# Lifetime between parallel stacking faults: a wrong attempt and its repair

**On what $S$ counts.** The attempt in lines (W1) to (W3) below is wrong: it gives the whole recombination velocity of a fault to each of its two faces. Throughout, $S$ is the total velocity of one plane. A fault at which the excess carrier density is $n$ removes $Sn$ electron–hole pairs per unit area and time, both sides together.

**On the premises.** The faults are fixed, unbounded, parallel planes of zero thickness at $x_j=(j+\tfrac12)a$, where $j$ is any integer and $a$ is measured along their normal. The excess density $n(x,t)$ is the same for electrons and holes, uniform along the planes and continuous through them. The ambipolar diffusion coefficient $D$, the bulk lifetime $\tau$ and $S$ are positive constants. There is no drift, no generation and no other boundary. Then

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-\frac{n}{\tau}-S\sum_j\delta(x-x_j)\,n. \tag{1}$$

We seek the decay time $\tau_{\rm eff}$ of the slowest mode. The added rate is $\Gamma=1/\tau_{\rm eff}-1/\tau$, and the strength of a fault is measured by $\beta=Sa/(4D)$.

**On the setting.** Let (1) represent a 4H-SiC drift layer with faults 100 µm apart. We assume $D$ = 4 cm²/s, $\tau$ = 10 µs and $S$ = 1000 cm/s, so that $\beta$ = 0.625. The rates and lifetimes below belong to this model and are not measured properties of the material.

## The wrong attempt

**On the trial profile, which is sound.** Between two planes put

$$n=\cos(kx)\,e^{-t/\tau_{\rm eff}},\qquad |x|\le a/2,$$

and repeat the profile with period $a$. With $\theta=ka/2$, equation (1) between the planes gives

$$\Gamma=Dk^2=\frac{4D\theta^2}{a^2}. \tag{2}$$

The profile is positive and dips at the planes for $0<\theta<\pi/2$, that is, $0<ka<\pi$.

**On the boundary condition, which is wrong.** The faulty argument runs: "The slab ends at a fault of velocity $S$, so the diffusion flux out of the slab equals $Sn$." With a prime for $\partial/\partial x$,

$$-D\,n'(a/2^-)=S\,n(a/2).\qquad\text{(wrong)} \tag{W1}$$

Inserting the cosine, and labelling the outcome with the subscript w,

$$k_{\rm w}\tan\frac{k_{\rm w}a}{2}=\frac{S}{D},\qquad \theta_{\rm w}\tan\theta_{\rm w}=2\beta.\qquad\text{(wrong)} \tag{W2}$$

The lifetime would then follow from

$$\frac{1}{\tau_{\rm w}}=\frac1\tau+\Gamma_{\rm w},\qquad \Gamma_{\rm w}=\frac{4D\theta_{\rm w}^2}{a^2}.\qquad\text{(wrong)} \tag{W3}$$

In the setting this gives $\theta_{\rm w}$ = 0.931, an added rate of 1.39 × 10⁵ s⁻¹ and the wrong lifetime 4.19 µs.

## The symptom

**On counting the pairs.** Integrate (1) from $x=0$ to $x=a$, a period that contains one plane. The slopes at the two ends are equal, so the diffusion term drops out. The mean density $\bar n$ obeys

$$a\frac{d\bar n}{dt}=-\frac{a\bar n}{\tau}-S\,n(a/2).$$

For the cosine, $\bar n$ is proportional to $\sin\theta/\theta$ and $n(a/2)$ to $\cos\theta$, with the same time factor. Hence

$$\Gamma=\frac Sa\,\frac{n(a/2)}{\bar n}=\frac Sa\,\theta\cot\theta<\frac Sa. \tag{3}$$

The inequality follows from $\tan\theta>\theta$. A plane that sits in a dip of the density removes fewer pairs than it would if it saw the mean density.

**On the broken ceiling.** In the setting, $S/a$ is 1.00 × 10⁵ s⁻¹. The wrong added rate is 1.39 times this ceiling: carriers vanish faster than the planes could remove them even from a flat profile.

**On the size of the mismatch.** Combining (W2) and (W3) gives

$$\Gamma_{\rm w}=\frac{2S}{a}\,\theta_{\rm w}\cot\theta_{\rm w}.$$

For every $S$, this is twice the loss that the count (3) allows for the same profile. The ceiling itself is broken when $\tan\theta_{\rm w}<2\theta_{\rm w}$, which by (W2) means $\beta$ below 1.36. For stronger faults the wrong rate stays under the ceiling, but it still fails the equality in (3).

## The faulty line

**On (W1).** Each plane borders two slabs. If the slab on the left delivers the flux $Sn$, so does its mirror image on the right, and the plane swallows $2Sn$. Line (W1) therefore describes planes of total velocity $2S$, contrary to the definition of $S$. Lines (W2) and (W3) follow correctly from it and inherit the error.

## The mended derivation

**On where the boundary condition comes from.** Integrate (1) across a shrinking interval around $x=a/2$. The time derivative and the bulk loss contribute nothing in the limit, which leaves a jump in slope:

$$D\left[n'(a/2^+)-n'(a/2^-)\right]=S\,n(a/2). \tag{4}$$

The profile is symmetric about the plane, so $n'(a/2^+)=-n'(a/2^-)$. Each face thus takes half of the total:

$$-D\,n'(a/2^-)=\frac S2\,n(a/2).$$

Inserting the cosine gives $Dk\sin(ka/2)=(S/2)\cos(ka/2)$, and with (2) the result is

$$\boxed{\frac1{\tau_{\rm eff}}=\frac1\tau+Dk^2,\qquad k\tan\frac{ka}{2}=\frac{S}{2D},\qquad 0<ka<\pi.} \tag{5}$$

Equivalently, $\theta\tan\theta=\beta$. The left side rises monotonically from zero to infinity on $0<\theta<\pi/2$, so there is one root in this interval. Substituting $\theta^2=\beta\,\theta\cot\theta$ into (2) reproduces the count (3).

**On why this mode is the slowest.** Call the periodic cosine profile $\phi(x)$. Since $\phi\ge\cos\theta>0$, any bounded initial excess satisfies $|n(x,0)|\le C\phi(x)$ for some constant $C$. The comparison principle for the linear diffusion equation (1) then gives $|n(x,t)|\le C\phi(x)e^{-t/\tau_{\rm eff}}$ at later times. No bounded mode, periodic or otherwise, can decay more slowly.

**On weak recombination.** For $\beta\ll1$, the expansion $\theta\tan\theta=\theta^2+\theta^4/3+\dots$ gives $\theta^2=\beta-\beta^2/3+\dots$, so

$$\Gamma=\frac Sa\left(1-\frac\beta3+\dots\right).$$

The profile flattens and the rate tends to the ceiling $S/a$. The wrong attempt tends to $2S/a$.

**On strong recombination.** For $\beta\gg1$, put $\theta=\pi/2-\epsilon$. Then $\epsilon=\pi/(2\beta)$ to leading order, and

$$\Gamma=\frac{\pi^2D}{a^2}\left(1-\frac2\beta+\dots\right).$$

The limit $\pi^2D/a^2$, here 3.95 × 10⁵ s⁻¹, does not contain $S$. The wrong attempt reaches the same limit, so checking this limit cannot reveal the slip.

At which fault strengths does the slip show? The plot follows both added rates against $S$ at fixed $a$ = 100 µm and $D$ = 4 cm²/s: $\Gamma$ stays under the ceiling $S/a$ throughout, whereas $\Gamma_{\rm w}$ is nearly twice $\Gamma$ for weak faults and lies above the ceiling up to $S$ = 2170 cm/s, where $\beta$ = 1.36. For stronger faults the two rates draw together as both level off towards $\pi^2D/a^2$.

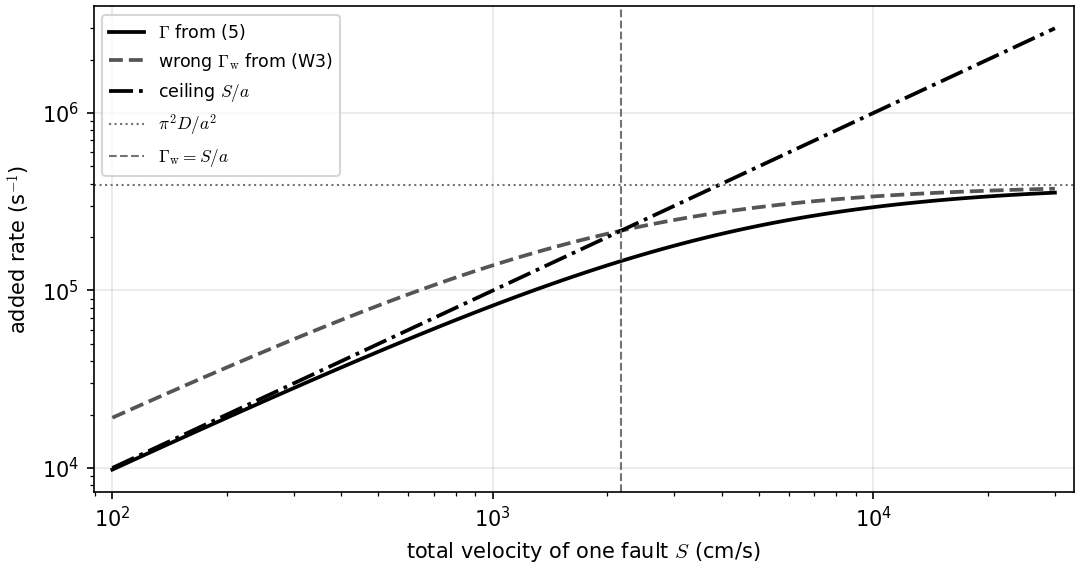

**On a check that uses no faces.** Divide one period into $N$ = 40 cells of width $h=a/N$ and close them into a ring. Let carriers hop to each neighbour at the rate $D/h^2$, and give one cell the extra loss rate $S/h$. The smallest eigenvalue of this rate matrix is 8.23 × 10⁴ s⁻¹. It agrees with the added rate from (5) to better than one part in a thousand.

## The size of the error

**On the drift layer.** Equation (5) gives $\theta$ = 0.717, $\Gamma$ = 8.22 × 10⁴ s⁻¹ and $\tau_{\rm eff}$ = 5.49 µs, against the wrong 4.19 µs. The slip overstates the added rate by a factor of 1.69 and makes the lifetime 24 % too short.

**On why the factor falls short of two.** The doubled sink deepens the dip from which it draws. Since $\theta_{\rm w}>\theta$ and $\theta\cot\theta$ decreases with $\theta$,

$$1<\frac{\Gamma_{\rm w}}{\Gamma}=\frac{\theta_{\rm w}^2}{\theta^2}=2\,\frac{\theta_{\rm w}\cot\theta_{\rm w}}{\theta\cot\theta}<2.$$

The fractional shortfall of the lifetime also involves the bulk rate:

$$1-\frac{\tau_{\rm w}}{\tau_{\rm eff}}=\frac{\Gamma_{\rm w}-\Gamma}{1/\tau+\Gamma_{\rm w}}.$$

It vanishes as $S\to0$, where both added rates vanish, and as $S\to\infty$, where they share a limit. The table varies the assumed $S$ at fixed $a$, $D$ and $\tau$.

| $S$ (cm/s) | $\beta$ | $\Gamma_{\rm w}/\Gamma$ | $\tau_{\rm eff}$ (µs) | wrong $\tau_{\rm w}$ (µs) | shortfall (%) |
|---|---|---|---|---|---|
| 100 | 0.0625 | 1.96 | 9.11 | 8.39 | 7.9 |
| 1000 | 0.625 | 1.69 | 5.49 | 4.19 | 24 |
| 10000 | 6.25 | 1.15 | 2.53 | 2.28 | 10 |
| 100000 | 62.5 | 1.02 | 2.07 | 2.05 | 1.2 |

**On running the formula backwards.** Given $\tau_{\rm eff}$, $\tau$, $D$ and $a$, equation (2) fixes $k$ without any boundary condition. Line (W2) then returns $Dk\tan(ka/2)$ for the velocity, whereas (5) returns $2Dk\tan(ka/2)$. The inferred total velocity is therefore too small by a factor of two at every fault strength. In the setting, the wrong line turns a decay time of 5.49 µs into 500 cm/s in place of 1000 cm/s.